\section*{Divergence of the atomic partition function and the density cutoff}

\subsection*{Problem 1. Where the energy zero sits, and what ``orbit size'' means}

An electron of mass $m$ moves about a fixed point core of charge $Ze$ in a uniform medium of relative permittivity $\varepsilon$. The core has no internal states. The potential energy is $-A/r$, and the bound levels are those of the nonrelativistic Coulomb problem, $E_n=-I/n^2$ with $n=1,2,\dots$, where in SI units
\begin{equation}\label{eq:scales}
A=\frac{Ze^2}{4\pi\varepsilon_0\varepsilon},\qquad
a=\varepsilon\,\frac{m_e}{m}\,a_0,\qquad
I=\frac{Z^2\hbar^2}{2ma^2}=\frac{AZ}{2a}.
\end{equation}
Here $a_0$ is the Bohr radius, so that $a=a_0$ for $m=m_e$ in vacuum. Write the partition function of the first $N$ shells at temperature $T$, counting energies from the ground level. Then find one length that measures the size of every state in shell $n$.

\paragraph{Solution.}
Shell $n$ contains the angular momenta $l=0,\dots,n-1$, each with $2l+1$ orientations and two spin states. Its weight is $\sum_l 2(2l+1)=2n^2$, and it lies $I(1-1/n^2)$ above the ground level. With $k$ the Boltzmann constant,
\begin{equation}\label{eq:U}
U_N=\sum_{n=1}^{N}2n^2\exp\!\left(\frac{x}{n^2}-x\right),\qquad x=\frac{I}{kT}.
\end{equation}
The ground term is $2$, the spin weight. The factor $e^{-x}$ records the choice of zero: with energies counted from the continuum edge, the same sum is $e^xU_N$. That second form enters the ionisation balance in Problem 7.

For the size, use the virial theorem. In a Coulomb bound state the mean potential energy is twice the total energy, so $A\langle 1/r\rangle=2I/n^2$. Hence
\begin{equation}\label{eq:rn}
r_n\equiv\langle 1/r\rangle^{-1}=\frac{n^2a}{Z}.
\end{equation}
This length is the same for all $l$ in the shell. A cutoff based on it keeps or removes whole shells.

\subsection*{Problem 2. Why the Boltzmann factor does not save the sum}

Show that $U_N$ grows without limit as $N\to\infty$ at every $T>0$. Find where the terms of the sum are smallest when $x>1$.

\paragraph{Solution.}
The excitation energies do not grow without limit: all of them lie below $I$. Each Boltzmann factor therefore exceeds $e^{-x}$, while the weights keep growing. It follows that
\begin{equation}\label{eq:S}
U_N>e^{-x}S_N,\qquad
S_N=\sum_{n=1}^N2n^2=\frac{N(N+1)(2N+1)}{3}.
\end{equation}
The right side diverges, and so does $U_N$. The probability $2/U_N$ of finding the electron in the ground level tends to zero, however low the fixed temperature is. The limits do not commute: taking $T\to0$ first gives $U_N\to2$ for every $N$, whereas taking $N\to\infty$ first gives infinity for every $T>0$.

Treat $n$ as continuous in a single term of \eqref{eq:U}. The logarithmic derivative of the term is $2/n-2x/n^3$, which changes sign from negative to positive at $n=\sqrt{x}$. The minimum value is $2xe^{1-x}$. For large $x$ the terms thus drop from $2$ to an exponentially small value and then rise again. A partial sum that seems to have settled after a few shells says nothing about convergence.

\subsection*{Problem 3. From a lower bound to the rate of divergence}

Inequality \eqref{eq:S} proves divergence but leaves the rate open. Separate $U_N$ into divergent and convergent parts, bound the remainder, and show that the lower bound carries the leading term.

\paragraph{Solution.}
Put $y=x/n^2$ and write $e^y=1+y+(e^y-1-y)$. After multiplication by $2n^2$ and summation, the first piece gives $S_N$. The second gives $2x$ from each shell, so it diverges too, as $2xN$. For the third, Taylor's theorem with $y>0$ gives $y^2/2<e^y-1-y<y^2e^y/2$, that is,
\begin{equation}\label{eq:taylor}
\frac{x^2}{n^2}<2n^2\left(e^{x/n^2}-1-\frac{x}{n^2}\right)<\frac{x^2}{n^2}\,e^{x/n^2}.
\end{equation}
The third piece is therefore summable over all $n$. Its power series has positive terms, so the order of summation may be exchanged, and its sum is
\begin{equation}\label{eq:C}
C(x)=\sum_{n=1}^\infty2n^2\left(e^{x/n^2}-1-\frac{x}{n^2}\right)
=2\sum_{j=2}^\infty\frac{\zeta(2j-2)}{j!}\,x^j,
\end{equation}
with $\zeta$ the Riemann zeta function. Let $R_N$ be the part of this sum that comes from $n>N$. Since $\sum_{n>N}n^{-2}$ lies between $1/(N+1)$ and $1/N$, inequality \eqref{eq:taylor} yields
\begin{equation}\label{eq:split}
e^xU_N=S_N+2xN+C(x)-R_N,\qquad
\frac{x^2}{N+1}<R_N<\frac{x^2}{N}\,e^{x/(N+1)^2}.
\end{equation}
Now insert $S_N=\frac23N^3+N^2+\frac13N$ and take out the highest power:
\begin{equation}\label{eq:asym}
U_N=\frac23N^3e^{-x}\left[1+\frac{3}{2N}+\frac{1+6x}{2N^2}+\frac{3\,(C-R_N)}{2N^3}\right].
\end{equation}
At fixed $x$ the bracket tends to $1$. Thus $U_N\sim\frac23N^3e^{-x}$, where $\sim$ means that the ratio of the two sides tends to $1$.

The bracket also shows what a large $N$ has to be. Its second and third terms are small when $N\gg1$ and $N^2\gg3x$. The ground level is hidden in the last term: $C-R_N$ contains the $n=1$ contribution $2(e^x-1-x)$, so that term is at least $3(e^x-1-x)/N^3$. At large $x$ it can dominate the bracket even when the two conditions above are met.

\subsection*{Problem 4. The divergence comes from large distances}

Count states semiclassically, with one state per phase-space volume $(2\pi\hbar)^3$ for each spin direction. Find (a) the number of states with energy below $-I/n^2$, and (b) the number with negative energy inside a sphere of radius $d$ about the core.

\paragraph{Solution.}
At radius $r$ the states with energy below $E$ fill a momentum sphere of radius $p(r)$, where $p^2=2m(E+A/r)$. Their number is
\begin{equation}\label{eq:W}
W=\frac{2}{(2\pi\hbar)^3}\int4\pi r^2\,\frac{4\pi}{3}p^3\,dr
=\frac{4}{3\pi}\int r^2\left(\frac{p}{\hbar}\right)^3dr.
\end{equation}

(a) For $E=-I/n^2$, the definitions \eqref{eq:scales} give $(p/\hbar)^2=2Z/(ar)-Z^2/(an)^2$. This vanishes at $r=2r_n$. Substituting $r=2r_ns$ turns it into $(Z/an)^2(1/s-1)$, and so
\begin{equation}\label{eq:Wn}
W=\frac{32n^3}{3\pi}\int_0^1s^{1/2}(1-s)^{3/2}\,ds=\frac23n^3,
\end{equation}
because the beta integral equals $\pi/16$. This is the leading term of $S_n$, coefficient included. The cubic law is a count of phase-space cells, multiplied by the Boltzmann factor of the continuum edge.

(b) For $E=0$ we have $(p/\hbar)^2=2Z/(ar)$. The integrand of \eqref{eq:W} is proportional to $r^{1/2}$, and
\begin{equation}\label{eq:Wd}
W_d=\frac{16\sqrt2}{9\pi}\left(\frac{Zd}{a}\right)^{3/2}.
\end{equation}
The integral converges at the core and diverges as $d\to\infty$. The infinite sum thus arises from giving a single atom unlimited space. An atom allotted a finite volume has a finite count of bound states.

\subsection*{Problem 5. Turning a density into a last shell}

Let $\rho$ be the number density of cores, whether they hold an electron or not. Define the interparticle distance $d$ by $\frac{4\pi}{3}d^3\rho=1$. Adopt the following cutoff as a premise: a shell keeps its unperturbed energy and weight if $r_n\le d$, and is dropped otherwise. Suppose $r_1\le d$. Find the last shell and the low-density form of the partition function. Which features of the answer depend on the definition of $d$?

\paragraph{Solution.}
Setting $n^2a/Z=d$ gives a real number $\nu$, whose integer part labels the last shell:
\begin{equation}\label{eq:nu}
\nu=\left(\frac{Zd}{a}\right)^{1/2}=\left(\frac{3Z^3}{4\pi\rho a^3}\right)^{1/6},\qquad
n_{\max}=\lfloor\nu\rfloor.
\end{equation}
The exponent $-1/6$ of the density is the product of $-1/3$, from density to distance, and $1/2$, from distance to quantum number. Doubling $\nu$ takes a density lower by a factor $2^6$.

From here on $U$ means $U_N$ with $N=n_{\max}$. It is finite at every positive density. As $\rho\to0$ at fixed $T$, the ratio $n_{\max}/\nu$ tends to $1$, and \eqref{eq:asym} becomes
\begin{equation}\label{eq:Urho}
U\sim\frac23\nu^3e^{-x}=\left(\frac{Z^3}{3\pi\rho a^3}\right)^{1/2}e^{-x}.
\end{equation}
The divergence with shell number has become a divergence as $\rho^{-1/2}$.

The condition $N^2\gg3x$ of Problem 3 now acquires a physical meaning. Define the coupling parameter as the Coulomb energy at distance $d$ in units of $kT$:
\begin{equation}\label{eq:Gamma}
\Gamma=\frac{A}{d\,kT}=\frac{2x}{\nu^2}.
\end{equation}
Then $3x/\nu^2=\frac32\Gamma$, and the condition is one of weak coupling. Equivalently, the binding energy at the cutoff, $I/\nu^2=\frac12\Gamma kT$, must be small compared with $kT$.

Replacing $d$ by $\kappa d$, with $\kappa$ a constant, multiplies $\nu$ by $\kappa^{1/2}$ and the right side of \eqref{eq:Urho} by $\kappa^{3/2}$. The choice $\rho^{-1/3}$ for the distance, for example, multiplies it by $(4\pi/3)^{1/2}=2.05$. Using the phase-space count \eqref{eq:Wd} in place of $\frac23\nu^3$ multiplies it by $8\sqrt2/(3\pi)=1.20$. These rules share the power $\rho^{-1/2}$ and the factor $e^{-x}$. The numerical coefficient belongs to the chosen rule.

\subsection*{Problem 6. When the tail competes with the ground level}

Let $w_N=(U_N-2)/2$ be the population of all excited shells divided by that of the ground level. Call the leading term $\frac23N^3e^{-x}$ of \eqref{eq:asym} the tail. Equating it to the ground term $2$ suggests that $w_N=1$ at $N^3=3e^x$. But \eqref{eq:asym} was taken to its limit at fixed $x$, and in this criterion $N$ and $x$ grow together. Justify the criterion by bounding $w_N$ for $N\ge2$.

\paragraph{Solution.}
Define $P_N=\sum_{n=2}^Nn^2=S_N/2-1$. From \eqref{eq:U},
\begin{equation}\label{eq:w}
e^xw_N=P_N+\sum_{n=2}^Nn^2\left(e^{x/n^2}-1\right).
\end{equation}
Each term of the last sum equals $x(e^y-1)/y$, with $y=x/n^2\le x/4$. The function $(e^y-1)/y$ rises from $1$ at $y=0$, as its power series shows. Each of the $N-1$ terms therefore lies between $x$ and its value at $n=2$, and
\begin{equation}\label{eq:bounds}
e^{-x}\left[P_N+(N-1)x\right]\le w_N\le e^{-x}\left[P_N+4(N-1)\left(e^{x/4}-1\right)\right].
\end{equation}
These bounds hold for every $x>0$.

Now fix $\lambda>0$, take $N$ to be the integer part of $(3\lambda e^x)^{1/3}$, and let $x\to\infty$. Then $e^{-x}P_N\to\lambda$. The extra term in the upper bound is less than $4Ne^{-3x/4}$. Since $N$ grows as $e^{x/3}$, this falls as $e^{-5x/12}$ and tends to zero. The extra term in the lower bound is positive and smaller still. Both bounds tend to $\lambda$, so $w_N\to\lambda$.

Because $w_N$ increases with $N$, it also follows that $w_N\to0$ if $N^3/(3e^x)\to0$, and that $w_N\to\infty$ if this ratio diverges. For large $x$, then, the tail competes with the ground level when $n_{\max}^3$ is comparable to $3e^x$, and dominates beyond. By \eqref{eq:nu} the crossover lies at
\begin{equation}\label{eq:star}
\nu_*=\left(3e^x\right)^{1/3},\qquad
\rho_*=\frac{Z^3}{12\pi a^3}\,e^{-2x}.
\end{equation}
Write $w$ for $w_N$ at $N=n_{\max}$. Since $\nu^3/(3e^x)=(\rho_*/\rho)^{1/2}$, the limit $x\to\infty$ at fixed $\rho/\rho_*$ gives
\begin{equation}\label{eq:wrho}
w\to\left(\frac{\rho_*}{\rho}\right)^{1/2},\qquad
U\to2\left[1+\left(\frac{\rho_*}{\rho}\right)^{1/2}\right].
\end{equation}
The tail wins on the dilute side of $\rho_*$. The exponent in $\rho_*$ is $2x$ because the number of retained states grows as the inverse square root of the density. Replacing $d$ by $\kappa d$ multiplies $\rho_*$ by $\kappa^3$. For $\rho\gg\rho_*$, the limit \eqref{eq:wrho} is close to $2$ and insensitive to such a change of order one.

\subsection*{Problem 7. A diverging partition function does not make the gas neutral}

Take $Z=1$. Each core is either ionised or holds one electron in a retained shell. Treat the free electrons as an ideal, nondegenerate gas of mass $m$, with the continuum edge unshifted at zero energy. All electrons come from the cores, so the free-electron density is $\rho_e=\alpha\rho$, where $\alpha$ is the ionised fraction. Find $\alpha$ and the fraction $f$ of all cores that hold an excited electron. Examine the limit $\rho\to0$, in which $U$ diverges.

\paragraph{Solution.}
Let $\mu$ be the electron chemical potential, measured from the continuum edge. Integrating the Boltzmann distribution over momenta, with two spin states, gives
\begin{equation}\label{eq:rhoQ}
\rho_e=\rho_Q\,e^{\mu/kT},\qquad
\rho_Q=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}=\frac{2}{(4\pi x)^{3/2}a^3}.
\end{equation}
The premise of nondegeneracy reads $\rho_e\ll\rho_Q$. In the grand canonical ensemble an ionised core has weight $1$, and a neutral one has weight $e^{\mu/kT}e^xU$. The ratio of these weights is $(1-\alpha)/\alpha$. Eliminating $\mu$ gives the Saha equation and its positive root:
\begin{equation}\label{eq:saha}
\frac{1-\alpha}{\alpha^2}=q\equiv\frac{\rho\,Ue^x}{\rho_Q},\qquad
\alpha=\frac{2}{1+\sqrt{1+4q}}.
\end{equation}
The cutoff was tied to the density of all cores, so $U$ does not depend on $\alpha$ and no iteration is needed. Among the neutral cores the excited share is $w/(1+w)$, whence
\begin{equation}\label{eq:f}
f=(1-\alpha)\,\frac{w}{1+w}.
\end{equation}

The ionisation balance contains the product $\rho U$, which by \eqref{eq:Urho} vanishes as $\rho^{1/2}$. So $q\to0$, $\alpha\to1$ and $1-\alpha\sim q$. At the same time $w\to\infty$, so that $f\sim q$ as well. Inserting $\rho a^3=3/(4\pi\nu^6)$ and \eqref{eq:Gamma} gives
\begin{equation}\label{eq:dilute}
f\sim\frac{2\rho\nu^3}{3\rho_Q}=2\sqrt\pi\left(\frac{x}{\nu^2}\right)^{3/2}=\sqrt{\frac{\pi}{2}}\;\Gamma^{3/2}.
\end{equation}
In the dilute limit the remaining atoms are nearly all excited, but they are a vanishing fraction of the cores.

The crossover itself can be placed in the same way. At $\rho=\rho_*$ and large $x$, equation \eqref{eq:wrho} gives $U\to4$, and then $q\sim\frac43\sqrt\pi\,x^{3/2}e^{-x}$, which tends to zero. For large $x$, by the time dilution has made the tail equal to the ground term, the gas is already almost fully ionised.

\subsection*{Problem 8. The crossover for shallow donors in germanium}

Model a shallow donor in germanium at $T=20$ K as a Coulomb centre with $Z=1$, hydrogenic in all its levels including the lowest. Take a single isotropic, parabolic conduction band with an assumed effective mass $m=0.2\,m_e$; its edge plays the part of the continuum edge. For the permittivity use the compiled static value $\varepsilon=16.2$ (Ioffe Institute, listed for room temperature), and assume that it holds at $T$. The results below belong to this model. Find the crossover from \eqref{eq:star}, and check it against the finite sum.

\paragraph{Solution.}
Equation \eqref{eq:scales} gives $a=4.29$ nm and $I=10.4$ meV. With $kT=1.72$ meV,
\begin{equation}
x=6.02,\qquad e^x=410.
\end{equation}
The criterion \eqref{eq:star} then yields
\begin{equation}
\nu_*=10.7,\qquad \rho_*=2.00 \times 10^{12}\ \mathrm{cm}^{-3},
\end{equation}
which corresponds to $d=\nu_*^2a=492$ nm.

The criterion was proved for $x\to\infty$, so at this finite $x$ we return to \eqref{eq:bounds}. For $N=9$ the upper bound is $0.966$, less than $1$. For $N=10$ the lower bound is $1.07$, greater than $1$. The bounds alone thus identify the shell at which the excited population overtakes the ground population. Direct summation gives $w_N=0.844$ and $w_N=1.10$ in the two cases.

By \eqref{eq:nu}, shell $10$ is retained for donor densities up to $3.03 \times 10^{12}\ \mathrm{cm}^{-3}$. This is the crossover density of the finite sum, and it is $1.51$ times $\rho_*$. The small difference between the two quantum numbers is magnified because the density goes as their inverse sixth power.

\subsection*{Problem 9. The donor series across the crossover}

Keep the model of Problem 8, with no acceptors or holes, and adopt the premises of Problem 7. For donor densities from $1 \times 10^{11}$ to $1 \times 10^{15}\ \mathrm{cm}^{-3}$, compute the last shell, the partition function and the ionised fraction. Compare with the fraction $\alpha_0$ obtained by keeping the ground term alone, $U=2$.

\paragraph{Solution.}
Equation \eqref{eq:rhoQ} gives $\rho_Q=3.86 \times 10^{16}\ \mathrm{cm}^{-3}$. For each density, take $n_{\max}$ from \eqref{eq:nu}, sum \eqref{eq:U}, and insert the result in \eqref{eq:saha} and \eqref{eq:f}.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$\rho$ (cm$^{-3}$) & $\nu$ & $n_{\max}$ & $U$ & $w$ & $(\rho_*/\rho)^{1/2}$ & $\alpha$ & $\alpha_0$ & $f$\\
\hline
$1 \times 10^{11}$ & $17.7$ & $17$ & $11.2$ & $4.62$ & $4.48$ & $0.988$ & $0.998$ & $0.00958$\\
$1 \times 10^{12}$ & $12.0$ & $12$ & $5.56$ & $1.78$ & $1.42$ & $0.947$ & $0.980$ & $0.0339$\\
$1 \times 10^{13}$ & $8.20$ & $8$ & $3.26$ & $0.632$ & $0.448$ & $0.786$ & $0.848$ & $0.0828$\\
$1 \times 10^{14}$ & $5.58$ & $5$ & $2.44$ & $0.221$ & $0.142$ & $0.458$ & $0.490$ & $0.0982$\\
$1 \times 10^{15}$ & $3.80$ & $3$ & $2.17$ & $0.0867$ & $0.0448$ & $0.188$ & $0.195$ & $0.0648$\\
\hline
\end{tabular}
\end{center}

The largest value of $\rho_e/\rho_Q$ in the table is $0.0049$, so the premise of nondegeneracy is met in every row.

At the lowest density, $w$ exceeds the limiting form $(\rho_*/\rho)^{1/2}$ by a factor $1.03$; at the highest, by a factor $1.94$. The expansion parameter $3x/n_{\max}^2$ of Problem 3 is $0.062$ in the first case and $2.0$ in the second. In the last row the condition for the cubic law is therefore not met, and the finite sum is needed. There the excited shells add less than a tenth to the ground term.

The passage from the finite sum to the limiting form \eqref{eq:wrho} is shown in the figure, where both values of $w$ are plotted against the donor density at $T=20$ K, that is, at $x=6.02$. The finite sum falls in steps, one for each shell that the cutoff removes; it follows $(\rho_*/\rho)^{1/2}$ closely on the dilute side and lies above it at high density, where few shells remain. It drops through $w=1$ at $3.03 \times 10^{12}\ \mathrm{cm}^{-3}$, a little above $\rho_*$, when shell $10$ is lost.

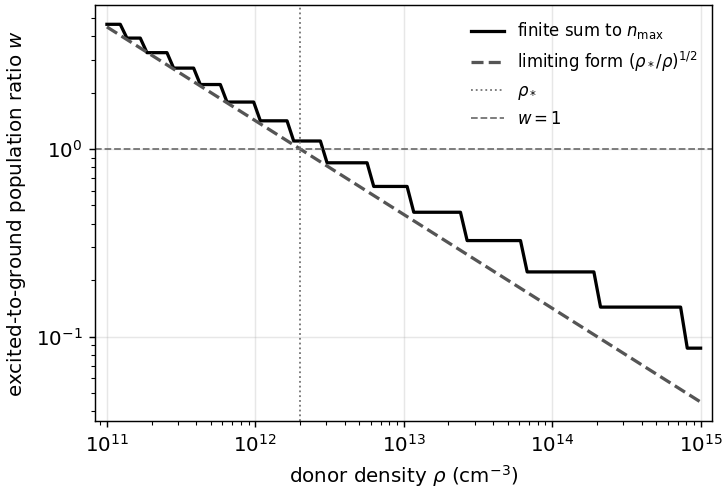

In the first two rows, which lie below $\rho_*$, the excited shells outweigh the ground level. At $1 \times 10^{12}\ \mathrm{cm}^{-3}$ they raise the neutral fraction $1-\alpha$ from $0.0204$ to $0.0529$, a factor $2.60$, while they lower the free-electron density by $3.3$ per cent. In every row, fewer than a tenth of all donors hold an excited electron. For the model donor at $20$ K, the cutoff thus governs the number of neutral donors in the rows below $\rho_*$, where more than nine tenths of the donors are ionised.